# Does the third-order Kohn-Sham formula hold for a Raman-mode displacement, where the potential is not linear in the parameter?

**Question.** I want the cubic coefficient of the electronic energy of silicon along its Raman mode, in which the two sublattices move against each other. By the $2n+1$ theorem, first-order orbitals are enough for it. In the parallel-transport gauge, for an insulator, I have

$$E^{(3)}_{\rm lin}=\sum_a\langle a_1|H_1|a_1\rangle-\sum_{ab}\langle b_0|H_1|a_0\rangle\langle a_1|b_1\rangle+\frac16\int K_{xc}'''\,n_1n_1n_1 ,$$

with $H_1$ the self-consistent first-order Hamiltonian. The derivation assumes an external perturbation $\lambda v_1$. When an ion moves, however, its potential $v(\mathbf r-\mathbf R)$ is a nonlinear function of $\mathbf R$. Where does linearity enter, what replaces the formula without it, and does the difference matter for this mode?

---

**Answer.** Linearity enters at one point, the expansion of the external energy. Without it, two terms are added:

$$E^{(3)}=E^{(3)}_{\rm lin}+\int v_2\,n_1+\int v_3\,n_0 .$$

They need no new orbitals. In the diamond-structure model worked out below they are 9.78 times as large as $E^{(3)}_{\rm lin}$.

## Conventions

All expansions are Taylor coefficients without factorials: $E(\lambda)=\sum_k\lambda^kE^{(k)}$, and likewise for the orbitals $|a\rangle=|a_0\rangle+\lambda|a_1\rangle+\dots$, the density and the external potential

$$v(\lambda)=v_0+\lambda v_1+\lambda^2v_2+\lambda^3v_3+\dots$$

The indices $a,b$ run over occupied spin orbitals. A gap separates these from the empty ones, so the occupations stay fixed for small $\lambda$. The zeroth-order orbitals are eigenstates of $H_0$, and the gauge is $\langle b_0|a_1\rangle=0$ for all occupied $a,b$. The functional $E_{xc}[n]$ is taken to be smooth around $n_0$, and

$$\int K_{xc}'''\,n_1n_1n_1=\left.\frac{d^3}{dt^3}E_{xc}[n_0+t\,n_1]\right|_{t=0}.$$

$E$ is the electronic energy. The repulsion between the ions is a separate function of their positions, and its cubic coefficient is added separately to get that of the crystal.

## Where linearity enters

Take the Lagrangian

$$L=\sum_a\langle a|T+v(\lambda)|a\rangle+E_{Hxc}[n]-\sum_{ab}\Lambda_{ba}\big(\langle a|b\rangle-\delta_{ab}\big),$$

where $T$ is the kinetic-energy operator and $E_{Hxc}$ the sum of Hartree and exchange-correlation energy. At the solution, $L=E$, and $L$ is stationary in the orbitals and in the multipliers. Insert the truncated quantities

$$|a\rangle\to|a_0\rangle+\lambda|a_1\rangle,\qquad \Lambda\to\Lambda_0+\lambda\Lambda_1 .$$

Their errors are of order $\lambda^2$. Stationarity removes the terms linear in these errors, so $L$ changes at order $\lambda^4$. The $\lambda^3$ coefficient of the truncated $L$ is therefore $E^{(3)}$. This argument does not use the form of $v(\lambda)$, so the $2n+1$ theorem survives a nonlinear perturbation.

Now collect the $\lambda^3$ terms. The truncated orbitals give the density

$$n_0+\lambda n_1+\lambda^2\tilde n_2,\qquad \tilde n_2=\sum_a|a_1|^2 .$$

1. **Kinetic energy.** It is quadratic in the orbitals and stops at $\lambda^2$. It contributes nothing.

2. **Hartree and exchange-correlation energy.** The second functional derivative $K''$ of $E_{Hxc}$ pairs $n_1$ with $\tilde n_2$, and the third derivative acts on $n_1$ three times:
$$\int\!\!\int K''\,n_1\tilde n_2+\frac16\int K_{xc}'''\,n_1n_1n_1 .$$
The Hartree energy is quadratic in $n$ and is absent from the last term.

3. **Constraint.** The overlap $\langle a_0+\lambda a_1|b_0+\lambda b_1\rangle$ equals $\delta_{ab}+\lambda^2\langle a_1|b_1\rangle$ in this gauge. At order $\lambda^3$ this leaves $-\sum_{ab}(\Lambda_1)_{ba}\langle a_1|b_1\rangle$. Since $\Lambda_{ba}=\langle b|H|a\rangle$, the gauge gives $(\Lambda_1)_{ba}=\langle b_0|H_1|a_0\rangle$.

4. **External energy.** This is the place where the assumption acts:
$$\Big[\int v(\lambda)\,(n_0+\lambda n_1+\lambda^2\tilde n_2)\Big]_{\lambda^3}=\int v_1\tilde n_2+\int v_2n_1+\int v_3n_0 .$$

With $v_2=v_3=0$, the last line reduces to $\int v_1\tilde n_2$. Together with the $K''$ term it forms $\sum_a\langle a_1|H_1|a_1\rangle$, where $H_1=v_1+\int K''n_1$, and your formula follows.

## The correction

If $v_2$ and $v_3$ are kept, the extra terms are

$$\boxed{\;\Delta E^{(3)}=\int v_2\,n_1+\int v_3\,n_0\;}$$

For a nonlocal pseudopotential the same steps give

$$\Delta E^{(3)}=\sum_a\Big(2\,{\rm Re}\,\langle a_0|v_2|a_1\rangle+\langle a_0|v_3|a_0\rangle\Big).$$

To see that this is the whole correction at third order, multiply $v_2$ and $v_3$ by a bookkeeping factor $\kappa$. The first-order orbitals solve an equation that contains $v_1$ alone, so they do not depend on $\kappa$. Then $E^{(3)}$ is linear in $\kappa$, and no $\kappa^2$ term follows.

**A check on the prefactors.** Rename the parameter, $\lambda=\mu+\beta\mu^2$. The energy as a function of $\mu$ must have the cubic coefficient $E^{(3)}+2\beta E^{(2)}$. In the new parameter the potential coefficients are

$$v_1'=v_1,\qquad v_2'=v_2+\beta v_1,\qquad v_3'=v_3+2\beta v_2 .$$

The boxed terms therefore grow by $\beta\int v_1n_1+2\beta\int v_2n_0$, while $E^{(3)}_{\rm lin}$ stays as it was. The Hellmann-Feynman theorem, $dE/d\lambda=\int n\,\partial v/\partial\lambda$, gives at first order in $\lambda$

$$2E^{(2)}=\int v_1n_1+2\int v_2n_0 ,$$

so the growth is $2\beta E^{(2)}$, as required. The linear formula taken alone fails this test whenever $E^{(2)}\neq0$.

## A model of the Raman mode

For a size, I use a small self-consistent model with the diamond geometry. It has one spin pair per primitive cell instead of silicon's full set of valence electrons, so its energies belong to the model and not to silicon.

**Geometry.** The assumed cubic lattice parameter is $a=$ 5.4 Å. The ions sit at $\pm(\boldsymbol\tau+\mathbf u)/2$ with $\boldsymbol\tau=\frac a4(1,1,1)$, and the relative displacement $\mathbf u$ has length $u$ along [111]. The expansion parameter is

$$x=\frac{\pi u}{\sqrt3\,a}.$$

**Ionic potential.** The Fourier coefficients are $-\gamma\cos[\mathbf G\cdot(\boldsymbol\tau+\mathbf u)/2]$ for the $\{111\}$ vectors and the same with $Q$ for the $\{200\}$ vectors. Others are set to zero. The strengths $\gamma=$ 2 eV and $Q=$ 1 eV are assumed. Each coefficient is a cosine of the displacement, which is where $v_2$ and $v_3$ come from.

**Basis.** Let $\mathbf G_1=\frac{2\pi}a(1,1,1)$, and let $\mathbf G_2,\mathbf G_3,\mathbf G_4$ follow from it by reversing the first, second or third component. With signs $\sigma_1=-1$ and $\sigma_{2,3,4}=+1$, and cell volume $\Omega$, the basis functions are

$$|0\rangle=\frac1{\sqrt\Omega},\qquad |j\rangle=\sigma_j\sqrt{\frac2\Omega}\cos\mathbf G_j\cdot\mathbf r .$$

For $\mathbf u$ along [111], the orbital needs $|0\rangle$ and two combinations:

$$|s\rangle=\tfrac12\big(|1\rangle+|2\rangle+|3\rangle+|4\rangle\big),\qquad |d\rangle=\frac{3|1\rangle-|2\rangle-|3\rangle-|4\rangle}{2\sqrt3}.$$

Both have the kinetic energy $t=3\hbar^2(2\pi/a)^2/2m_e=$ 15.5 eV. The nonzero matrix elements of the ionic potential are

$$\langle0|v|s\rangle=-2\gamma(\cos^3x-\sin^3x),\qquad \langle0|v|d\rangle=-\sqrt3\,\gamma\sin2x\,(\cos x-\sin x),$$
$$\langle s|v|d\rangle=-\sqrt3\,Q\sin2x,\qquad \langle d|v|d\rangle=2Q\sin2x .$$

**Density functional.** It depends on the four amplitudes $Y_j=\int_\Omega n\,\sigma_j\cos\mathbf G_j\cdot\mathbf r$:

$$E_{Hxc}=\alpha\sum_jY_j^2+B\,Y_1Y_2Y_3Y_4 ,$$

with assumed $\alpha=$ 0.3 eV, which collects the Hartree and quadratic exchange-correlation parts, and assumed $B=$ 0.5 eV, which is pure exchange-correlation. For an orbital with real coefficients $(c,s,d)$ set $y_s=2\sqrt2\,cs$ and $y_d=2\sqrt2\,cd$. Then $\sum_jY_j^2=y_s^2+y_d^2$ and

$$Y_1Y_2Y_3Y_4=\frac{y_s^4}{16}-\frac{y_s^2y_d^2}8+\frac{y_sy_d^3}{6\sqrt3}+O(y_d^4).$$

## Solving it to first order

At $x=0$ the orbital is $|a_0\rangle=\cos\theta\,|0\rangle+\sin\theta\,|s\rangle$, with $y_s=\sqrt2\sin2\theta$. The Kohn-Sham element between $|0\rangle$ and $|s\rangle$ is

$$h=-2\gamma+\frac1{\sqrt2}\Big(2\alpha y_s+\frac{By_s^3}4\Big),$$

and self-consistency requires $\tan2\theta=-2h/t$. The solution is $\theta=$ 0.224 rad, with orbital energy $\varepsilon=h\tan\theta=$ −0.848 eV.

The first-order ionic elements are $\langle0|v_1|d\rangle=-2\sqrt3\gamma$, $\langle s|v_1|d\rangle=-2\sqrt3Q$ and $\langle d|v_1|d\rangle=4Q$. The response is therefore $|a_1\rangle=\xi|d\rangle$, which is orthogonal to $|a_0\rangle$. The induced amplitude $y_d=2\sqrt2\,\xi\cos\theta$ adds $(4\alpha-By_s^2/2)\,\xi\cos\theta$ to the element between $|0\rangle$ and $|d\rangle$. Projecting the first-order equation on $|d\rangle$ gives

$$\xi=\frac{2\sqrt3\,(\gamma\cos\theta+Q\sin\theta)}{t-\varepsilon+(4\alpha-By_s^2/2)\cos^2\theta}=0.433.$$

## The four contributions

The term with $\langle b_0|H_1|a_0\rangle$ vanishes here, because $H_1$ has no element within the span of $|0\rangle$ and $|s\rangle$. Summing over both spins leaves two terms of the linear formula:

$$E^{(3)}_{\rm lin}=8Q\xi^2+\frac{B\,y_s\,(2\sqrt2\,\xi\cos\theta)^3}{6\sqrt3}.$$

For the correction, expand the ionic elements further. The second-order one needed is $\langle0|v_2|d\rangle=2\sqrt3\gamma$, and the third-order one is $\langle0|v_3|s\rangle=2\gamma$. Hence

$$\int v_2n_1=8\sqrt3\,\gamma\xi\cos\theta,\qquad \int v_3n_0=4\gamma\sin2\theta .$$

The table lists each coefficient of $x^3$, and the same coefficient converted to $u^3$ with the factor $(\pi/\sqrt3a)^3$.

| Contribution | per $x^3$ (eV) | per $u^3$ (eV/Å³) |
|---|---|---|
| $\sum_a\langle a_1\vert H_1\vert a_1\rangle$ | 1.50 | 0.0569 |
| $\frac16\int K_{xc}'''n_1n_1n_1$ | 0.0502 | 0.00190 |
| $\int v_2n_1$ | 11.7 | 0.443 |
| $\int v_3n_0$ | 3.47 | 0.131 |
| Total $E^{(3)}$ | 16.7 | 0.634 |

The linear formula gives 1.55 eV and the correction 15.2 eV. Leaving the correction out would lose 90.7 % of the model's cubic coefficient.

**Comparison with finite displacements.** The energy can also be minimised at finite $x$, up to three steps of 0.02 on either side of zero, without perturbation theory. The angle $\theta$ may stay at its $x=0$ value: it would change at order $x^2$, and stationarity turns this into an energy change of order $x^4$. The cubic coefficient from these minima is 16.7 eV, in agreement with the total in the table.

Which of the two formulas do the minimised energies follow as the displacement grows? The plot shows their odd part, $[E(x)-E(-x)]/2$, as points beside the cubic terms $E^{(3)}x^3$ and $E^{(3)}_{\rm lin}x^3$, for $\gamma=$ 2 eV, $Q=$ 1 eV, $\alpha=$ 0.3 eV, $B=$ 0.5 eV and $a=$ 5.4 Å. The points lie along the curve that includes $v_2$ and $v_3$, while the linear formula stays far below them.

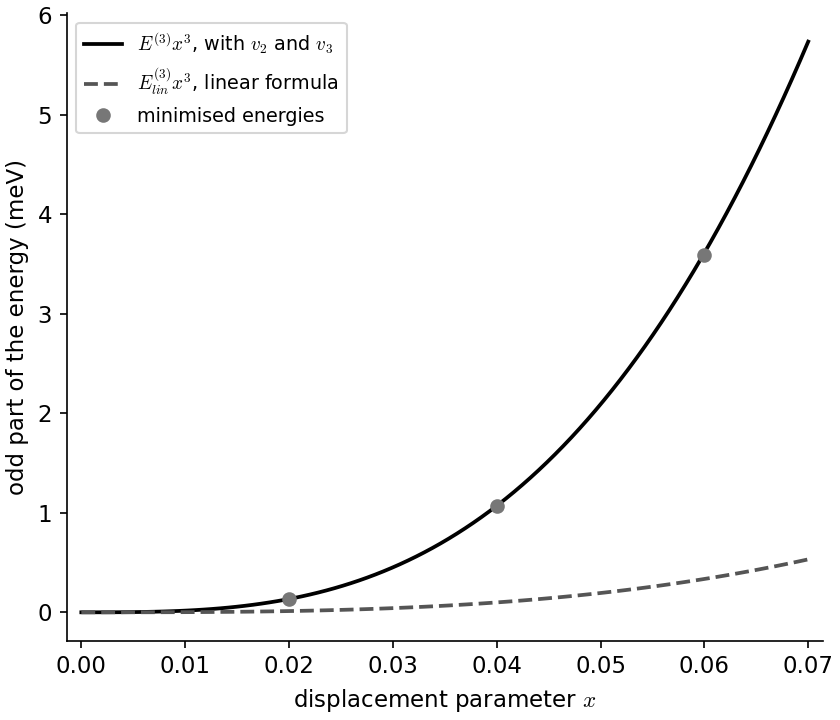

## Why the correction wins in this model

Scale $\gamma$ and $Q$ by a common factor and let it go to zero. Then $\theta\to2\gamma/(t+4\alpha)$ and $\xi\to2\sqrt3\gamma/(t+4\alpha)$, and the leading terms are

$$\Delta E^{(3)}\to\frac{(8\gamma)^2}{t+4\alpha},\qquad E^{(3)}_{\rm lin}\to\frac{6Q\,(4\gamma)^2}{(t+4\alpha)^2}.$$

The correction is of second order in the ionic potential, and the linear formula starts at third order. Their ratio is

$$\frac{E^{(3)}_{\rm lin}}{\Delta E^{(3)}}\to\frac{3Q}{2(t+4\alpha)},$$

which is 0.0900 for the assumed parameters. The reason is that, at second order in the potential, the electronic energy is a quadratic form in the Fourier coefficients. A quadratic form in quantities linear in $x$ has no $x^3$ term. The cubic term at this order comes from the curvature of the cosines, and that is what $v_2$ and $v_3$ hold.

## Size at a silicon vibrational amplitude

To attach a length to $u$, take an oscillator with the reduced mass of two silicon atoms, $M/2$ with $M=$ 28.0855 amu, and the compiled TO frequency of silicon, 517 cm⁻¹ at 300 K (Ioffe Institute). Its root-mean-square zero-point displacement is

$$u_0=\sqrt{\frac{\hbar}{M\omega}}=0.0482\ \text{Å}.$$

With $u=u_0$, the model's correction term $\Delta E^{(3)}x^3$ is 0.0643 meV per cell, against 0.00658 meV from the linear formula.

For the Raman mode, then, keep your first-order orbitals and add $\int v_2n_1+\int v_3n_0$, with $v_2$ and $v_3$ taken from the Taylor expansion of the ionic potentials in the displacement.